# Power-law trapping from a broad spectrum of capture cross sections

**Student:** A trap with one capture cross section fills exponentially and then saturates. You claim that the trapped charge in a cycled memory cell can grow as a power of the cycle number. A sum of saturating curves should saturate too.

**Lecturer:** With a finite number of traps it does, eventually. The power law holds at intermediate fluence, and we shall derive where that range begins and ends. First the premises, for the tunnel oxide of a floating-gate cell:

1. The oxide holds a fixed set of traps, all empty at the start. Each takes at most one electron and does not release it.
2. $F$ is the fluence: the number of electrons that have crossed unit area of the oxide, counted positive in both directions and spread evenly over the area.
3. An empty trap with cross section $s$ captures an electron with probability $s\,dF$ while the fluence rises by $dF$. The value of $s$ belongs to the trap and depends neither on the direction of the current nor on the filling of other traps.
4. The number of traps per unit oxide area with cross section between $s$ and $s+ds$ is $g(s)\,ds$, where
$$g(s)=A\,s^{-1-b},\qquad 0<b<1,\qquad s_1<s<s_2,$$
and $g=0$ outside this band.

**Student:** What are the units of $A$? A fractional power of an area looks suspicious.

**Lecturer:** $g$ is a number per area per cross section, so it has dimension length$^{-4}$. Then $A=g\,s^{1+b}$ has dimension length$^{2b-2}$. The product $AF^b$ has dimension length$^{-2}$, as an areal density should.

## One trap, then all of them

**Lecturer:** Let $f(s,F)$ be the probability that a trap of cross section $s$ is filled. Premise 3 applies to the empty fraction, so
$$\frac{\partial f}{\partial F}=s\,(1-f),\qquad f(s,0)=0 .$$
Separating the variables gives $-\ln(1-f)=sF$, hence
$$f(s,F)=1-e^{-sF}.$$
The trapped density is the sum over the band:
$$N(F)=A\int_{s_1}^{s_2}s^{-1-b}\left(1-e^{-sF}\right)ds. \tag{1}$$

**Student:** Now you will push the limits to zero and infinity. But $\int s^{-1-b}ds$ diverges at small $s$. You would be putting infinitely many traps into the oxide.

**Lecturer:** Infinitely many traps, but a finite number of filled ones. Put $u=sF$, so that $s=u/F$ and $ds=du/F$. Then $s^{-1-b}ds=F^{b}u^{-1-b}du$, and the extended integral is
$$N_\infty(F)=A F^{b}\,J,\qquad J=\int_0^\infty u^{-1-b}\left(1-e^{-u}\right)du. \tag{2}$$
Near $u=0$ the bracket behaves as $u$, so the integrand behaves as $u^{-b}$, which is integrable because $b<1$. At large $u$ the bracket tends to 1 and the integrand behaves as $u^{-1-b}$, which is integrable because $b>0$. Both bounds on $b$ are needed.

The power of $F$ has already appeared, before any integral has been done. Without cut-offs, the spectrum contains no cross section that could set a scale for $F$.

**Student:** Then finish $J$.

**Lecturer:** Integrate by parts, using $u^{-1-b}=-\frac{1}{b}\frac{d}{du}u^{-b}$:
$$J=\left[-\frac{u^{-b}}{b}\left(1-e^{-u}\right)\right]_0^\infty+\frac1b\int_0^\infty u^{-b}e^{-u}\,du .$$
The boundary term behaves as $u^{1-b}$ at the lower end and as $u^{-b}$ at the upper end, so it vanishes at both. The remaining integral is the definition of $\Gamma(1-b)$. Therefore
$$\boxed{N_\infty(F)=\frac{A\,\Gamma(1-b)}{b}\,F^{b}} \tag{3}$$

## Which traps carry the growth?

**Student:** I could have guessed this more cheaply. Say that all traps with $s>1/F$ are full and all others are empty. Then $N=A\int_{1/F}^\infty s^{-1-b}ds=AF^b/b$.

**Lecturer:** That gives the right power and misses the factor $\Gamma(1-b)$. The filling $1-e^{-sF}$ is a gradual step, and the factor accounts for its shape.

Your picture does locate the traps that matter. Per unit interval of $\ln u$, the filled density is proportional to $u^{-b}(1-e^{-u})$. Its derivative is
$$u^{-1-b}\left[u e^{-u}-b\left(1-e^{-u}\right)\right],$$
which vanishes when
$$\frac{u}{e^{u}-1}=b. \tag{4}$$
Since $(e^u-1)/u=\int_0^1e^{ut}dt$ rises from 1 without bound, the left side of (4) falls from 1 to 0. There is one solution $u_m$ for each $b$ between 0 and 1, and it is a maximum. The filled traps are thus most numerous, per logarithmic interval, at $s=u_m/F$.

**Student:** So the peak moves down in cross section as the fluence rises.

**Lecturer:** Yes, in inverse proportion to $F$. And the trap density per unit $\ln s$ is $s\,g(s)=A s^{-b}$, which grows toward small $s$. Each saturated group is followed by a larger group with a smaller cross section. That answers your first objection, as long as the band still has smaller cross sections to offer.

## The price of the cut-offs

**Student:** The real sum is (1), not (2). How much have you added by extending the limits?

**Lecturer:** Two positive pieces, and we can bound each.

Above $s_2$, use $1-e^{-sF}\le1$:
$$A\int_{s_2}^{\infty}s^{-1-b}\left(1-e^{-sF}\right)ds\le\frac{A\,s_2^{-b}}{b}.$$
Below $s_1$, use $1-e^{-sF}\le sF$:
$$A\int_0^{s_1}s^{-1-b}\left(1-e^{-sF}\right)ds\le\frac{A F s_1^{1-b}}{1-b}.$$
Divide both by (3), with $(1-b)\Gamma(1-b)=\Gamma(2-b)$:
$$\varepsilon_2=\frac{(s_2F)^{-b}}{\Gamma(1-b)},\qquad \varepsilon_1=\frac{b\,(s_1F)^{1-b}}{\Gamma(2-b)}. \tag{5}$$
The band sum therefore satisfies
$$1-\varepsilon_1-\varepsilon_2\le\frac{N(F)}{N_\infty(F)}\le1. \tag{6}$$

**Student:** So I need $s_1F\ll1\ll s_2F$.

**Lecturer:** With the powers in (5) telling you how strongly. If each correction may be at most $\varepsilon$, solve (5) for $F$:
$$\frac{\left[\varepsilon\,\Gamma(1-b)\right]^{-1/b}}{s_2}\le F\le\frac{1}{s_1}\left[\frac{\varepsilon\,\Gamma(2-b)}{b}\right]^{1/(1-b)}. \tag{7}$$
The power-law range exists when the left side is below the right side, which a large enough ratio $s_2/s_1$ secures.

It also helps to replace $A$ by the total trap density of the band,
$$N_t=\int_{s_1}^{s_2}g\,ds=\frac{A}{b}\left(s_1^{-b}-s_2^{-b}\right).$$
Solving for $A/b$ and inserting it in (3) gives
$$N_\infty(F)=N_t\,\frac{\Gamma(1-b)\,(s_1F)^b}{1-(s_1/s_2)^b}. \tag{8}$$

## From fluence to cycles

**Student:** The cell counts cycles, not electrons per area. Where does the threshold window enter?

**Lecturer:** Through the charge moved onto and off the floating gate. Let $C$ be the capacitance between control gate and floating gate, per unit tunnelling area. The floating-gate charge per area contains the term $C(V_{FG}-V_{CG})$. At the read threshold, $V_{FG}$ has the value that brings the channel to its fixed read current. Take that value, the other electrode voltages and the trapped charge to be the same for the two readings within one cycle. All other charge terms then cancel in the difference, and
$$\Delta Q=-C\,\Delta V_T .$$
For a window $W$, programming moves $CW/q$ electrons per area through the oxide, and erasing moves the same number back. Here $q$ is the elementary charge. Both passages count, so
$$F_c=\frac{2CW}{q},\qquad F=nF_c \tag{9}$$
after $n$ cycles. The second relation assumes that every cycle restores the same window $W$ and that no other current crosses the oxide. Combining (3) and (9),
$$N_\infty=\frac{A\,\Gamma(1-b)}{b}\left(\frac{2C}{q}\right)^{b}(nW)^b. \tag{10}$$
Trapped charge grows as $n^b$ between the cut-offs.

**Student:** Then a smaller window must lengthen the life of the cell. Halve $W$ and I get twice the cycles.

**Lecturer:** That depends on what ends its life. Take two criteria, with the same traps and capacitance in both cells.

*Fixed trapped density.* If the cell fails at a given $N_\infty$, equation (10) fixes the product $nW$. The permitted cycle number then varies as $1/W$, and you are right.

*Fixed fraction of the window.* Suppose the tolerated density is $\lambda W$, because a smaller window leaves less room for a shift. Write (10) as $N_\infty=K(nW)^b$ and set it equal to $\lambda W$:
$$n_{\max}=\left(\frac{\lambda}{K}\right)^{1/b}W^{\,1/b-1}. \tag{11}$$
Since $b<1$, the exponent $1/b-1$ is positive. A smaller window now gives fewer cycles.

**Student:** So less damage per cycle can still mean a shorter life?

**Lecturer:** Under the second criterion, yes. Halving $W$ lowers the trapped density by the factor $2^{-b}$ at equal cycle number, but it lowers the tolerance by the factor $2^{-1}$. The tolerance shrinks faster than the damage.

## An embedded cell with a reduced window

**Student:** Put in numbers, and check them against the finite band.

**Lecturer:** Consider a model embedded cell whose window is reduced from 4 V to 2 V. The dielectric between its gates has an assumed relative permittivity of 4 and an assumed thickness of 10 nm. Its area is assumed equal to the tunnelling area, so $C=\epsilon_r\epsilon_0/d$. For the traps we assume:

- exponent $b=$ 0.4;
- cut-offs $s_1=$ 10⁻²¹ cm² and $s_2=$ 10⁻¹³ cm²;
- total density $N_t=$ 10¹³ cm⁻².

Equation (9) gives a fluence per cycle of 8.84 × 10¹² cm⁻² in the reduced window. The table compares (8) with a direct numerical evaluation of the band sum (1).

| Cycles | Power law (8), cm⁻² | Band sum (1), cm⁻² | $\varepsilon_1+\varepsilon_2$ |
|---|---|---|---|
| 1000 | 1.42 × 10¹¹ | 1.35 × 10¹¹ | 0.0449 |
| 100000 | 8.95 × 10¹¹ | 8.83 × 10¹¹ | 0.0136 |

**Student:** What exponent would I read off the band sum between those two rows?

**Lecturer:** The ratio of the logarithms, $\ln(N_2/N_1)/\ln(n_2/n_1)$, is 0.407. It lies slightly above $b$ because the missing traps above $s_2$ lower the first row by a larger fraction than the second.

If each correction in (5) may be at most 0.05, equation (7) divided by $F_c$ gives a range from 748 to 2.93 × 10⁶ cycles. Both rows lie inside it. At 100000 cycles, equation (4) has the solution $u_m=$ 1.62, so the filled traps are most numerous per logarithmic interval at $s=$ 1.83 × 10⁻¹⁸ cm².

Extending the limits of the band sum (1) to zero and infinity gave the power law, and the figure compares the two as the cycle number varies. The window is held at 2 V, with $b=$ 0.4, $s_1=$ 10⁻²¹ cm², $s_2=$ 10⁻¹³ cm², $N_t=$ 10¹³ cm⁻² and the same capacitance as above. Between the two vertical lines the curves nearly coincide; at few cycles the band sum lies below the power law, and at many cycles it levels off at $N_t$ while the power law keeps rising.

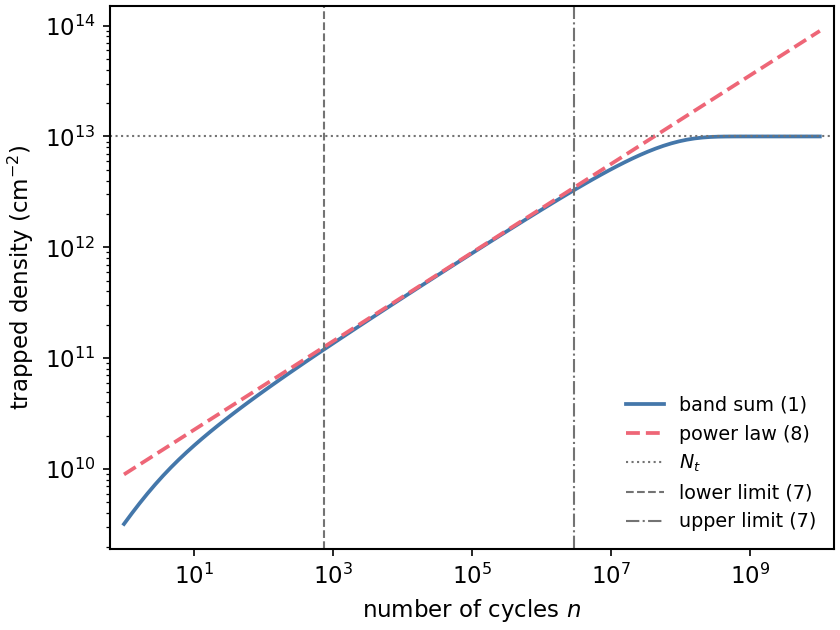

**Student:** And the reduced window itself?

**Lecturer:** At equal cycle number, the trapped density is 0.758 times that of the full window. Now suppose the full-window cell reaches its limit at 100000 cycles. With a fixed tolerated density, the reduced-window cell reaches the limit at 2.00 × 10⁵ cycles. With a tolerance proportional to the window, it does so at 3.54 × 10⁴ cycles. In this model, the same reduction doubles the endurance under the first criterion and shortens it under the second.